## Confinement mass and in-plane mass of a tilted valley

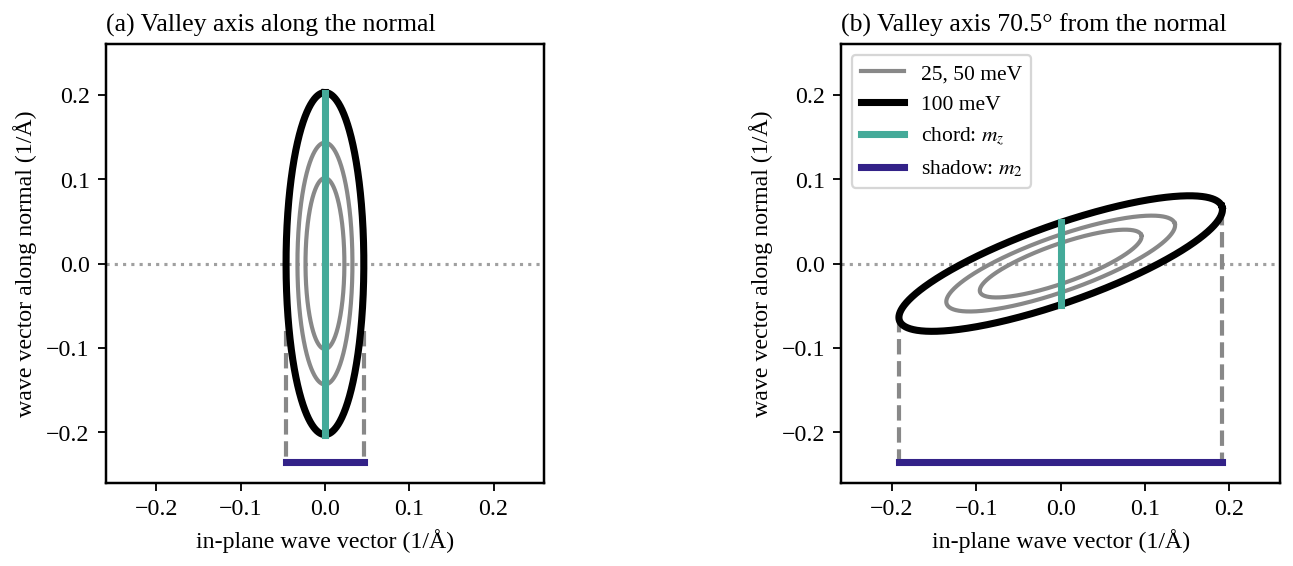

For an ellipsoidal valley at a surface, the confinement mass $m_z$ follows from the central chord of a constant-energy contour along the normal, and the in-plane mass $m_2$ from the contour's shadow on the surface. Each mass scales as the length squared. The example shows parabolic, Ge-type valleys at a (111) face, cut through the normal and the valley axis, with wave vectors measured from the valley minimum.

The chord is used because confinement mixes states of equal in-plane wave vector. The shadow is used because, at in-plane wave vector $k$, the lowest energy lies off the dotted line, as the contact points of the dashed lines in (b) show. This offset in normal wave vector only multiplies the confined wave function by a phase, leaving the subband dispersion $\hbar^2k^2/2m_2$.

From (a) to (b) the teal chord shrinks about fourfold, so $m_z$ falls about 16-fold. In a triangular well, where levels scale as $m_z^{-1/3}$, the tilted valleys' ladder therefore starts about 2.5 times higher. The shadow widens by the same factor as the chord shrinks: tilting preserves the contour's area, and with it the product $m_z m_2$.

Cost: a run of the calculation behind this took 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
